## Column tilt and largest lag in Ta₂O₅ retarder films

I take two Ta₂O₅ retarder films, grown from a fixed collimated beam with the stage set to +70° and −70°. The column tilts below are made up for this exercise and rounded to a tenth of a degree.

| Stage setting | Column tilt | Standard uncertainty |
|---|---|---|
| +70° | $b_1$ = 55.4° | 0.5° |
| −70° | $b_2$ = 52.6° | 0.5° |

**Problem.** Find the tangent-rule coefficient $k$, the stage's zero error $\delta$ and the largest lag between beam and column, with their uncertainties.

**Model.** I measure the beam angle $a$ and column tilt $b$ from the substrate normal, as positive magnitudes on the same side of it. Both films obey $\tan b=k\tan a$ with the same $k$, where $0<k<1$. With $\alpha$ the magnitude of the setting, the true beam angles are $a_1=\alpha+\delta$ and $a_2=\alpha-\delta$, both between 0 and $\pi/2$.

### Inversion

Dividing the two tangent rules removes $k$: $\tan b_1/\tan b_2=\tan a_1/\tan a_2$. If I call this ratio $r$ and form $(r-1)/(r+1)$ on each side, I get

$$\frac{\sin(b_1-b_2)}{\sin(b_1+b_2)}=\frac{\sin 2\delta}{\sin 2\alpha}.$$

Since $a_1$ and $a_2$ are below $\pi/2$, $|\delta|<\pi/2-\alpha$. Here that keeps $|2\delta|$ below $\pi/2$, so the principal arcsine is the right branch:

$$\delta=\tfrac12\arcsin\!\left[\sin 2\alpha\,\frac{\sin(b_1-b_2)}{\sin(b_1+b_2)}\right],\qquad k=\frac{\tan b_1}{\tan(\alpha+\delta)}.$$

The readings give $\delta$ = 0.95° and $k$ = 0.501.

### Errors in the data

I treat the reading errors as independent, with equal standard uncertainty $\sigma$ in radians, take $\alpha$ as exact and work to first order. Since $d\ln\tan x=dx/(\sin x\cos x)$, the two rules give

$$\frac{db_1}{q_1}=\frac{dk}{2k}+\frac{d\delta}{s_1},\qquad \frac{db_2}{q_2}=\frac{dk}{2k}-\frac{d\delta}{s_2},$$

with $q_i=\sin 2b_i$ and $s_i=\sin 2a_i$. Solving this pair,

$$d\delta=\frac{s_1s_2}{s_1+s_2}\left(\frac{db_1}{q_1}-\frac{db_2}{q_2}\right),\qquad \frac{dk}{k}=\frac{2}{s_1+s_2}\left(\frac{s_1\,db_1}{q_1}+\frac{s_2\,db_2}{q_2}\right).$$

Adding the independent contributions in quadrature,

$$\sigma_\delta=\frac{\sigma s_1s_2}{s_1+s_2}\sqrt{\frac1{q_1^2}+\frac1{q_2^2}},\qquad \sigma_k=\frac{2k\sigma}{s_1+s_2}\sqrt{\frac{s_1^2}{q_1^2}+\frac{s_2^2}{q_2^2}}.$$

Thus $\sigma_\delta$ = 0.24° and $\sigma_k$ = 0.007. The value $k=1/2$ lies within one standard uncertainty of my estimate.

### Largest lag

With $t=\tan a$, the lag satisfies

$$\tan(a-b)=\frac{(1-k)t}{1+kt^2}=\frac{1-k}{1/t+kt}.$$

The denominator is at least $2\sqrt k$, with equality at $t=1/\sqrt k$. The tangent increases between 0 and $\pi/2$, so the largest lag and its beam angle are

$$\Lambda=\arctan\frac{1-k}{2\sqrt k},\qquad a_*=\arctan\frac1{\sqrt k}.$$

Differentiation gives

$$\sigma_\Lambda=\frac{\sigma_k}{\sqrt k(1+k)},\qquad \sigma_{a_*}=\frac{\sigma_\Lambda}{2}.$$

**Answer.**

- Coefficient: $k$ = 0.501 ± 0.007
- Zero error: $\delta$ = 0.95° ± 0.24°
- Largest lag: $\Lambda$ = 19.4° ± 0.4°
- Its beam angle: $a_*$ = 54.7° ± 0.2°

At a true beam angle of 70° the fitted lag is 16.0°, below the maximum.

The lag $a-b$ is plotted against the true beam angle $a$ for the fitted coefficient, $k$ = 0.501, with the two films placed at their corrected beam angles. It climbs to its maximum at $a_*$ = 54.7° and then drops more steeply towards grazing incidence. Both films sit on the falling side, and they lie exactly on the curve because their two readings fix $k$ and $\delta$.

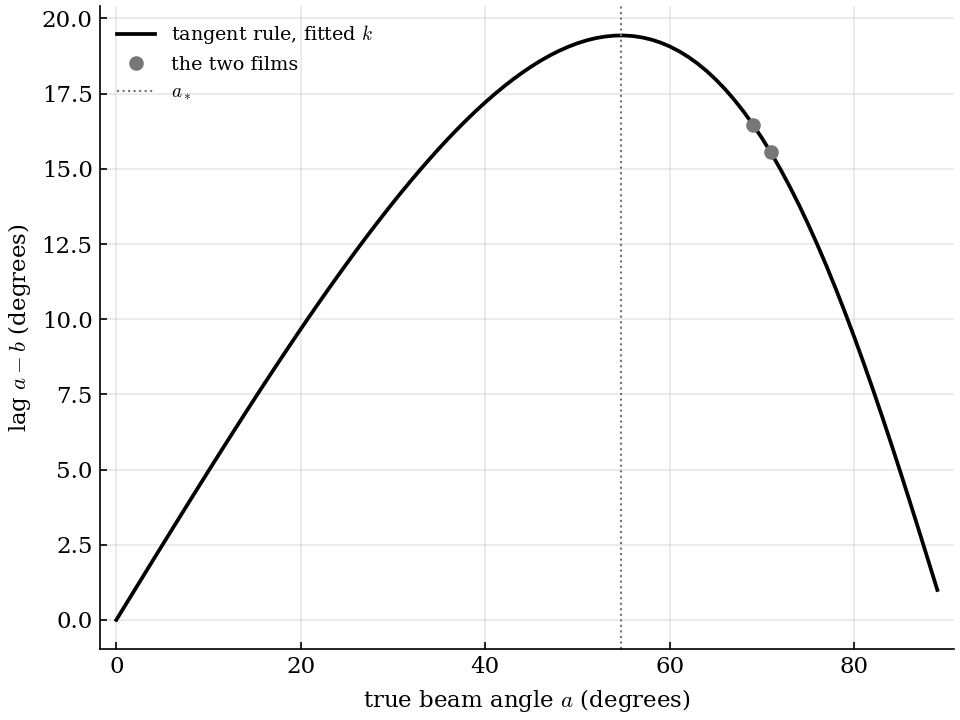

For $k=1/2$, the maximum falls at $\tan a=\sqrt2$, or $a$ = 54.7°, and equals $\arctan[1/(2\sqrt2)]$ = 19.5°.